# The London three-electron model and the H₃ conical intersection

## 1. Premises and conventions

Three centres, labelled 1, 2, 3, carry one electron each. For H₃ the centres are protons. The distance between centres $j$ and $k$ is $r_{jk}$, and a sum over $j<k$ runs over the pairs 12, 23, 13.

**Premise 1: clamped centres.** The positions of the centres are parameters (Born–Oppenheimer separation). The electronic Hamiltonian $H$ includes the repulsion of the centres. It is real, independent of spin and symmetric under permutations of the electrons; there is no magnetic field and no spin–orbit coupling. Energies are measured from that of three separated atoms.

**Premise 2: covalent space.** Centre $j$ supplies one real normalised orbital $a_j$, occupied by one electron. The states are sought in the space spanned by this configuration with all orientations of the three spins. The orbital overlaps are $S_{jk}=\langle a_j|a_k\rangle$.

**Premise 3: London's approximation.** The overlap matrix of these states is replaced by the unit matrix. The integrals of $H$ in which all three electrons are permuted cyclically are set to zero.

**Premise 4: identical atoms, pair terms.** From Section 5 on, the centres are identical and carry the same s orbital. The Coulomb integral $Q$ and the exchange integrals $J_{jk}$, defined in Section 2, are taken to be those of isolated pairs:

$$Q=\sum_{j<k}q(r_{jk}),\qquad J_{jk}=J(r_{jk}).\tag{1}$$

The functions $q$ and $J$ are smooth. A prime denotes a derivative with respect to the distance.

## 2. From three electrons to three spins

Let $\mathbf x_1,\mathbf x_2,\mathbf x_3$ be the electron positions and put $\Phi=a_1(\mathbf x_1)\,a_2(\mathbf x_2)\,a_3(\mathbf x_3)$. Let $\chi$ be any vector of the eight-dimensional space of three spins $\tfrac12$. A permutation $P$ acts as $P^x$ on the positions and as $P^\sigma$ on the spins. By the Pauli principle the states of Premise 2 are

$$\Psi_\chi=\mathcal A\,(\Phi\chi),\qquad \mathcal A=\frac1{\sqrt6}\sum_P\operatorname{sgn}(P)\,P^xP^\sigma .\tag{2}$$

Positions and spins are permuted together, so in every term the electron in orbital $a_j$ carries the $j$th spin of $\chi$. That spin is therefore the spin on centre $j$.

The operator $\mathcal A$ has three properties.

- It is Hermitian, because the adjoint of a permutation is its inverse, which occurs in the sum with the same sign.
- It commutes with $H$, by Premise 1.
- It obeys $\mathcal A^2=\sqrt6\,\mathcal A$, because each permutation arises six times in the double sum.

Move $\mathcal A$ from the bra to the ket and use these properties. Since $H$ does not act on spin, each term factorises:

$$\langle\Psi_{\chi'}|H|\Psi_\chi\rangle=\sum_P\operatorname{sgn}(P)\,\langle\Phi|H|P^x\Phi\rangle\,\langle\chi'|P^\sigma|\chi\rangle .\tag{3}$$

The same formula with $H$ replaced by 1 gives the overlap of two states.

The six permutations are the identity (even), the three transpositions $P_{jk}$ (odd) and the two cycles $C$ and $C^{-1}$ (even). Their spatial integrals define

$$Q=\langle\Phi|H|\Phi\rangle,\qquad J_{jk}=\langle\Phi|H|P^x_{jk}\Phi\rangle,\qquad Z=\langle\Phi|H|C^x\Phi\rangle .\tag{4}$$

The integral for $C^{-1}$ is the complex conjugate of $Z$. It equals $Z$, since $H$ and the orbitals are real. Without $H$, the integrals factorise into orbital overlaps and equal $1$, $S_{jk}^2$ and $S_{12}S_{23}S_{13}$ respectively.

From here on $P_{jk}$ and $C$ act on spins, and the superscript is dropped. The linear variational principle in the covalent space gives $H_s\chi=E\,S_s\chi$, with

$$\begin{aligned}H_s&=Q-\sum_{j<k}J_{jk}P_{jk}+Z\,(C+C^{-1}),\\ S_s&=1-\sum_{j<k}S_{jk}^2P_{jk}+S_{12}S_{23}S_{13}\,(C+C^{-1}).\end{aligned}\tag{5}$$

Premise 3 sets $S_s=1$ and $Z=0$. What remains is an ordinary eigenvalue problem for the London Hamiltonian

$$H_L=Q-J_{12}P_{12}-J_{23}P_{23}-J_{13}P_{13}.\tag{6}$$

**Sign convention.** For two centres the same steps give $q-JP_{12}$. The spin singlet is odd under $P_{12}$ and the triplet is even, so

$$E_S=q+J,\qquad E_T=q-J.\tag{7}$$

Thus $J=\tfrac12(E_S-E_T)$, and $J<0$ means that the singlet lies lower. The two energy curves of a pair fix both functions in (1).

With spins $\mathbf s_j$ in units of $\hbar$, the product $\mathbf s_j\cdot\mathbf s_k$ equals $-\tfrac34$ on the singlet and $\tfrac14$ on the triplet. Hence $P_{jk}=\tfrac12+2\,\mathbf s_j\cdot\mathbf s_k$. Up to a constant, (6) is a Heisenberg Hamiltonian in which $\mathbf s_j\cdot\mathbf s_k$ has the coefficient $-2J_{jk}$.

## 3. The quartet and the two doublets

The total spin is symmetric in the three spins, so it commutes with every $P_{jk}$ and with $H_L$. Addition of three spins $\tfrac12$ gives one quartet (total spin $\tfrac32$) and two doublets (total spin $\tfrac12$). Each of these multiplets has one member with projection $M=+\tfrac12$. The ladder operators generate the other members at the same energy, so it suffices to solve the sector $M=+\tfrac12$.

Label its basis by the centre that carries the down spin:

$$|1\rangle=|{\downarrow\uparrow\uparrow}\rangle,\qquad|2\rangle=|{\uparrow\downarrow\uparrow}\rangle,\qquad|3\rangle=|{\uparrow\uparrow\downarrow}\rangle .$$

The transposition $P_{jk}$ interchanges $|j\rangle$ and $|k\rangle$ and leaves the third vector unchanged.

**Quartet.** Lowering $|{\uparrow\uparrow\uparrow}\rangle$ once gives the symmetric combination $(|1\rangle+|2\rangle+|3\rangle)/\sqrt3$. Every $P_{jk}$ equals $+1$ on it, so

$$E_{3/2}=Q-(J_{12}+J_{23}+J_{13}).\tag{8}$$

**Doublets.** They span the plane orthogonal to the symmetric combination. Choose the orthonormal basis

$$|A\rangle=\frac{|2\rangle-|1\rangle}{\sqrt2},\qquad|B\rangle=\frac{2|3\rangle-|1\rangle-|2\rangle}{\sqrt6}.\tag{9}$$

The pair 12 is a singlet in $|A\rangle$ and a triplet in $|B\rangle$, so $P_{12}|A\rangle=-|A\rangle$ and $P_{12}|B\rangle=|B\rangle$. Apply the other two transpositions and expand in (9):

$$\begin{aligned}P_{23}|A\rangle&=\frac{|3\rangle-|1\rangle}{\sqrt2}=\tfrac12|A\rangle+\tfrac{\sqrt3}2|B\rangle,\\ P_{23}|B\rangle&=\frac{2|2\rangle-|1\rangle-|3\rangle}{\sqrt6}=\tfrac{\sqrt3}2|A\rangle-\tfrac12|B\rangle,\\ P_{13}|A\rangle&=\frac{|2\rangle-|3\rangle}{\sqrt2}=\tfrac12|A\rangle-\tfrac{\sqrt3}2|B\rangle,\\ P_{13}|B\rangle&=\frac{2|1\rangle-|2\rangle-|3\rangle}{\sqrt6}=-\tfrac{\sqrt3}2|A\rangle-\tfrac12|B\rangle .\end{aligned}$$

Introduce Pauli matrices in this plane, $\sigma_z=|A\rangle\langle A|-|B\rangle\langle B|$ and $\sigma_x=|A\rangle\langle B|+|B\rangle\langle A|$. They act on the label of the doublet and leave $M$ unchanged. Then

$$P_{12}=-\sigma_z,\qquad P_{23}=\tfrac12\sigma_z+\tfrac{\sqrt3}2\sigma_x,\qquad P_{13}=\tfrac12\sigma_z-\tfrac{\sqrt3}2\sigma_x .\tag{10}$$

The two cycles are $P_{12}P_{23}$ and $P_{23}P_{12}$. With $\sigma_z^2=\sigma_x^2=1$ and $\sigma_z\sigma_x+\sigma_x\sigma_z=0$, it follows that in the doublet plane

$$P_{12}+P_{23}+P_{13}=0,\qquad C+C^{-1}=-1 .\tag{11}$$

By the first relation, a common shift of the three exchange integrals leaves the doublet energies unchanged.

## 4. The London formula and the condition for degeneracy

Insert (10) in (6) and collect the Pauli matrices:

$$H_L=Q+u\,\sigma_z+v\,\sigma_x=\begin{pmatrix}Q+u&v\\ v&Q-u\end{pmatrix},\tag{12}$$

$$u=J_{12}-\tfrac12(J_{23}+J_{13}),\qquad v=\tfrac{\sqrt3}2\,(J_{13}-J_{23}).\tag{13}$$

The secular equation is $(E-Q)^2=u^2+v^2$. Expand the right side:

$$\begin{aligned}u^2+v^2&=J_{12}^2-J_{12}(J_{23}+J_{13})+\tfrac14(J_{23}+J_{13})^2+\tfrac34(J_{13}-J_{23})^2\\ &=J_{12}^2+J_{23}^2+J_{13}^2-J_{12}J_{23}-J_{23}J_{13}-J_{13}J_{12}.\end{aligned}$$

The last line is half the sum of the three squared differences. This gives the **London formula**

$$\boxed{E_\pm=Q\pm\Delta,\qquad\Delta=\sqrt{\tfrac12\left[(J_{12}-J_{23})^2+(J_{23}-J_{13})^2+(J_{13}-J_{12})^2\right]}}\tag{14}$$

The quantity $\Delta$ is the half gap; the gap between the doublets is $2\Delta$.

A sum of squares of real numbers vanishes if and only if each term vanishes. Therefore

$$E_+=E_-\iff J_{12}=J_{23}=J_{13}.\tag{15}$$

Four consequences follow.

**One centre removed.** For $J_{23}=J_{13}=0$, (14) gives $Q\pm|J_{12}|$. These are the singlet and triplet energies (7) of the remaining pair.

**Order of the levels.** The expansion above can be written as

$$\Delta^2=(J_{12}+J_{23}+J_{13})^2-3\,(J_{12}J_{23}+J_{23}J_{13}+J_{13}J_{12}).$$

If all three integrals are negative, the last bracket is positive and $\Delta<|J_{12}+J_{23}+J_{13}|$. By (8) the quartet then lies above both doublets, and the degeneracy (15) belongs to the ground state of the model.

**Dimension of the intersection.** Condition (15) consists of the two equations $u=0$ and $v=0$, while the triangle has three internal coordinates. Suppose that the gradients of $u$ and $v$ are linearly independent at a solution. By the implicit function theorem the solutions nearby then form a curve, the *seam*. The two gradients span the *branching plane*, in which the gap opens linearly in every direction.

**The cyclic integral.** If $Z$ is kept in (5), the second relation of (11) shows that it shifts both doublets by $-Z$. The half gap in (14) and the condition (15) are unchanged.

## 5. Identical atoms: the H₃ cone

### The seam

Adopt Premise 4, and let $J(r)$ be strictly monotonic over the distances considered. Equal exchange integrals then mean equal distances. By (15), the doublets are degenerate if and only if the triangle is equilateral. The seam is the line $r_{12}=r_{23}=r_{13}$, and the size of the triangle is the coordinate along it.

The degeneracy on this line holds without Premise 3. In an equilateral triangle of identical atoms, symmetry makes the three $J_{jk}$ equal and gives the three overlaps a common value $S$. By (11), both operators in (5) are then multiples of the unit matrix in the doublet plane. Both doublets have the energy $(Q-Z)/(1-S^3)$.

The symmetry label follows as well. A rotation of the triangle by $2\pi/3$ permutes the orbitals cyclically, which in (2) is equivalent to applying $C$ or $C^{-1}$ to $\chi$. These two real orthogonal matrices have equal traces, so by (11) each has trace $-1$. The s orbitals are even under reflection in the plane of the atoms. These characters identify the pair of doublets as a $^2E'$ term of the group $D_{3h}$.

### Coordinates

Label each side by the opposite atom: $r_1=r_{23}$, $r_2=r_{13}$, $r_3=r_{12}$. Write $J_n=J(r_n)$, let $r$ be the mean of the three sides, and put

$$r_n=r+\delta r_n,\qquad\delta r_n=\rho\cos\!\left(\varphi+\frac{2\pi n}3\right),\qquad n=1,2,3,\tag{16}$$

with $\rho\ge0$. For any angle $\psi$, the addition theorem gives the following identities for $c_n=\cos(\psi+2\pi n/3)$:

$$c_1+c_2+c_3=0,\qquad c_3=\cos\psi,\qquad c_2-c_1=\sqrt3\,\sin\psi .\tag{17}$$

Hence the $\delta r_n$ sum to zero, as they must for $r$ to be the mean. The inverse of (16) is $\rho\cos\varphi=r_3-r$ and $\rho\sin\varphi=(r_2-r_1)/\sqrt3$, so every triangle can be written in this form. The amplitude $\rho$ measures the departure from the seam. The angle $\varphi$ specifies its pattern: at $\varphi=0$ side 12 is lengthened, and at $\varphi=\pi$ it is shortened.

The quantities $u$ and $v$ are linear in the $J_n$ and vanish for equal $J_n$. Inserting (17) in (13) gives the rule

$$J_n=\text{const}+g\cos\!\left(\psi+\frac{2\pi n}3\right)\quad\Longrightarrow\quad u+\mathrm iv=\tfrac32\,g\,e^{\mathrm i\psi}.\tag{18}$$

Contributions of this form add.

### Expansion about the seam

The double-angle formula gives

$$\delta r_n^2=\tfrac12\rho^2\left[1+\cos\!\left(2\varphi+\frac{4\pi n}3\right)\right]=\tfrac12\rho^2\left[1+\cos\!\left(-2\varphi+\frac{2\pi n}3\right)\right].$$

The second form follows on subtracting $2\pi n$ from the argument and reversing its sign. Taylor expansion of $J(r+\delta r_n)$, with all derivatives taken at $r$, then gives

$$J_n=J+\tfrac14J''\rho^2+J'\rho\cos\!\left(\varphi+\frac{2\pi n}3\right)+\tfrac14J''\rho^2\cos\!\left(-2\varphi+\frac{2\pi n}3\right)+O(\rho^3).\tag{19}$$

Apply (18) to each cosine. For $Q$, use $\sum_n\delta r_n=0$ and $\sum_n\delta r_n^2=\tfrac32\rho^2$ in (1). The results are

$$\begin{aligned}u+\mathrm iv&=\tfrac32\left[J'\rho\,e^{\mathrm i\varphi}+\tfrac14J''\rho^2e^{-2\mathrm i\varphi}\right]+O(\rho^3),\\ Q&=3q+\tfrac34q''\rho^2+O(\rho^3).\end{aligned}\tag{20}$$

### First order: a circular cone

Assume $J'(r)\neq0$. To first order in $\rho$, (12) becomes

$$H_L=3q(r)+\tfrac32J'(r)\,\rho\,(\cos\varphi\;\sigma_z+\sin\varphi\;\sigma_x).\tag{21}$$

This is the linear $E\otimes e$ Jahn–Teller Hamiltonian. Its eigenvalues are

$$\boxed{E_\pm=3q(r)\pm\tfrac32\,|J'(r)|\,\rho+O(\rho^2)}\tag{22}$$

Over the plane with coordinates $\rho\cos\varphi$ and $\rho\sin\varphi$, the two surfaces form a double cone with its apex on the seam.

- The cone is **circular**: the half gap $\tfrac32|J'|\rho$ does not depend on $\varphi$.
- The cone is **untilted** in this plane: the mean energy $Q$ has no term linear in $\rho$.
- The lower surface falls in every direction $\varphi$. Hence no equilateral geometry with $J'\ne0$ is a minimum of $E_-$, which is the Jahn–Teller instability of H₃ in this model.

The circular shape persists if the exchange integrals depend on all three sides. Let $\alpha$ be the derivative of $J_n$ with respect to its own side, taken on the seam. By symmetry its derivatives with respect to the other two sides have a common value $\beta$. The $\delta r_n$ sum to zero, so $\delta J_n=(\alpha-\beta)\,\delta r_n$, and the half gap is $\tfrac32|\alpha-\beta|\rho$.

### Second order: threefold warping

Factor $\tfrac32J'\rho\,e^{\mathrm i\varphi}$ out of the first line of (20). The remaining factor is $1+w$, with $w=(J''\rho/4J')\,e^{-3\mathrm i\varphi}+O(\rho^2)$. Since $|1+w|=1+\operatorname{Re}w+O(|w|^2)$,

$$\Delta=\tfrac32|J'|\,\rho\left[1+\frac{J''\rho}{4J'}\cos3\varphi+O(\rho^2)\right].\tag{23}$$

The first correction to the circular cone has the relative amplitude $|J''|\rho/(4|J'|)$. Its period in $\varphi$ is $2\pi/3$, the shift that relabels the sides in (16) cyclically.

### The cone in Cartesian displacements

A circle in one pair of coordinates can be an ellipse in another, so the metric has to be specified. Represent the plane of the atoms by complex numbers and put $\omega=e^{2\pi\mathrm i/3}$. Take the undistorted positions $z_n$ and the displacements $d_n$ to be

$$z_n=\frac r{\sqrt3}\,\omega^n,\qquad d_n=-\frac\rho{\sqrt3}\,e^{\mathrm i\varphi}\,\omega^{-n},\tag{24}$$

with indexes counted modulo 3. Since $\omega-\omega^{-1}=\mathrm i\sqrt3$, side $n$ is the vector $z_{n+1}-z_{n-1}=\mathrm ir\omega^n$. It changes by $d_{n+1}-d_{n-1}=\mathrm i\rho\,e^{\mathrm i\varphi}\omega^{-n}$.

To first order, the change of its length is the projection of this change on the unit vector $\mathrm i\omega^n$:

$$\delta r_n=\rho\operatorname{Re}\!\left(e^{\mathrm i\varphi}\omega^{-2n}\right)=\rho\cos\!\left(\varphi+\frac{2\pi n}3\right),$$

where $\omega^{-2}=\omega$ was used. So (24) realises (16) to first order.

Further, $\sum_nd_n=0$ and $\sum_nz_n^*d_n=0$. The displacement therefore contains no translation, rotation or uniform expansion. Its squared length is $\sum_n|d_n|^2=\rho^2$ for every $\varphi$. For three equal masses the cone is thus circular in mass-weighted Cartesian coordinates as well.

## 6. The states around the cone

Away from the seam write $u+\mathrm iv=\Delta\,e^{\mathrm i\theta}$, so that $H_L=Q+\Delta(\cos\theta\,\sigma_z+\sin\theta\,\sigma_x)$. The half-angle formulas show that its normalised real eigenvectors are

$$|+\rangle=\cos\tfrac\theta2\,|A\rangle+\sin\tfrac\theta2\,|B\rangle,\qquad|-\rangle=-\sin\tfrac\theta2\,|A\rangle+\cos\tfrac\theta2\,|B\rangle .\tag{25}$$

By (20), as $\rho\to0$ the mixing angle tends to $\theta=\varphi$ for $J'>0$ and to $\theta=\varphi+\pi$ for $J'<0$.

**Sign change.** Follow a circle around the seam, small enough that the linear term of $u+\mathrm iv$ exceeds the rest in modulus. Then $\theta$ advances by $2\pi$ when $\varphi$ does. The atoms, and with them the basis states, return to their starting values, but both vectors (25) change sign. Each adiabatic state acquires the geometric phase $\pi$.

**Non-adiabatic coupling.** Differentiation of (25) gives $\partial_\theta|-\rangle=-\tfrac12|+\rangle$. With the basis $|A\rangle,|B\rangle$ held fixed, the derivative coupling in the branching plane is

$$\langle+|\nabla|-\rangle=-\tfrac12\nabla\theta\simeq-\frac{\mathbf e_\varphi}{2\rho}\qquad(\rho\to0),\tag{26}$$

where $\mathbf e_\varphi$ is the unit vector of increasing $\varphi$. The leading term does not contain $J'$ and diverges at the apex.

**Spin pairing.** The projector on the singlet of a pair is $\tfrac12(1-P_{jk})$. In the lower state, $\langle\sigma_z\rangle=-\cos\theta$ and $\langle\sigma_x\rangle=-\sin\theta$. By (10), the probability that the pair on side $n$ is a singlet is

$$p_n=\tfrac12\left[1-\cos\!\left(\theta+\frac{2\pi n}3\right)\right].\tag{27}$$

For $J'>0$ and $\rho\to0$ this becomes $p_n=\tfrac12(1-\delta r_n/\rho)$. The shortest side then has the largest singlet probability. This limit depends on the direction $\varphi$ from which the apex is approached.

## 7. Illustration: three donor spins in silicon

Take three identical donors, each binding one electron, as the centres. The model has a single isotropic conduction valley, so each donor is a hydrogen-like atom in a dielectric and Premises 1 to 4 are applied to its envelope orbital. The donor positions are treated as continuous parameters; $\rho$ and $\varphi$ label their placement.

Use the static dielectric constant of silicon, $\varepsilon$ = 11.7 (compiled value, Ioffe Institute), and an assumed effective mass $m^*$ of 0.3 electron masses. The Bohr radius of the model donor, $a=4\pi\varepsilon\varepsilon_0\hbar^2/(m^*e^2)$, is 2.06 nm.

Let the mean side be $r_0$ = 10 nm. Assume that the exchange integral decays like the probability density of the 1s orbital,

$$J(r)=-J_0\,e^{-2(r-r_0)/a},\tag{28}$$

with the assumed value $J_0$ = 0.1 meV. All numbers below belong to this model.

**On the seam.** The function (28) is negative and strictly increasing. The equilateral triangle therefore has two degenerate doublets as its ground level. By (8), the quartet lies higher by $3J_0$ = 0.300 meV.

**The cone.** At $r_0$ the derivative is $J'=2J_0/a$ = 0.0969 meV/nm. The half gap (22) grows with the slope $\tfrac32J'$ = 0.145 meV/nm. For a distortion of amplitude $\rho$ = 0.2 nm, the cone gives the gap $3J'\rho$ = 0.0581 meV, which corresponds to a frequency of 14.1 GHz.

**The warping.** For (28), $J''/J'=-2/a$. The bracket in (23) becomes $1-(\rho/2a)\cos3\varphi$, with $\rho/2a$ = 0.0485.

The table follows three distortions of this amplitude. The exchange integrals come from (16) and (28), and $\theta$ in (27) comes from (13), without expansion in $\rho$. Energies are in meV.

| Quantity | $\varphi=0$ | $\varphi=\pi/2$ | $\varphi=\pi$ |
|---|---|---|---|
| $J_{12}$ | -0.0824 | -0.1000 | -0.1214 |
| $J_{23}$ | -0.1102 | -0.1183 | -0.0908 |
| $J_{13}$ | -0.1102 | -0.0845 | -0.0908 |
| Gap, London formula (14) | 0.0556 | 0.0585 | 0.0612 |
| Gap, circular cone (22) | 0.0581 | 0.0581 | 0.0581 |
| Gap, warped cone (23) | 0.0553 | 0.0581 | 0.0610 |
| Quartet, $E_{3/2}-Q$ | 0.3027 | 0.3028 | 0.3029 |
| Singlet probability $p_3$ of pair 12 | 0 | 0.476 | 1.000 |

Over these three geometries, the circular cone departs from the London formula by at most 5.1 %, and the warped cone by at most 0.58 %. The gap is smallest at $\varphi=0$ and largest at $\varphi=\pi$, as the sign of the $\cos3\varphi$ term requires.

The plot below shows the levels, measured from $Q$, on a cut through the seam at the fixed mean side $r_0$ = 10 nm, with $J_0$ = 0.1 meV; side 12 is lengthened on the right ($\varphi=0$, $\delta r_3=\rho$) and shortened on the left ($\varphi=\pi$, $\delta r_3=-\rho$). The doublets of the London formula (14) meet at the equilateral triangle with the slopes of the circular cone (22), and further out their gap is smaller than that of the cone on the right and larger on the left. The quartet (8) stays above both doublets.

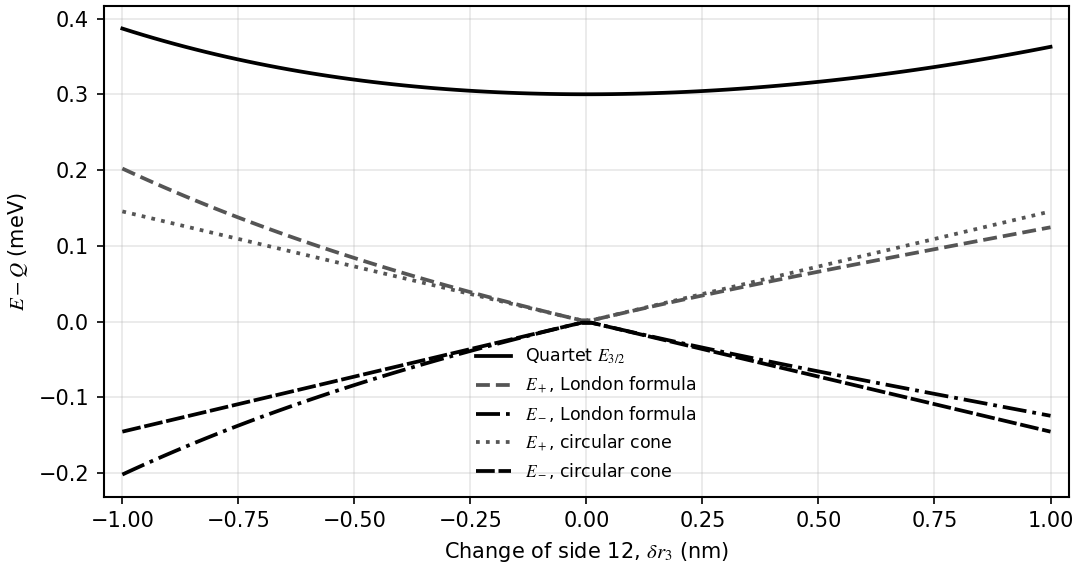

At $\varphi=0$ donors 1 and 2 are the most distant pair, the lower state is $|B\rangle$, and their spins form a triplet. At $\varphi=\pi$ they are the closest pair, the lower state is $|A\rangle$ up to sign, and their spins form a singlet. The half circuit from $\varphi=0$ to $\varphi=\pi$ thus turns the ground state into a state orthogonal to it, and the full circuit returns it with the opposite sign.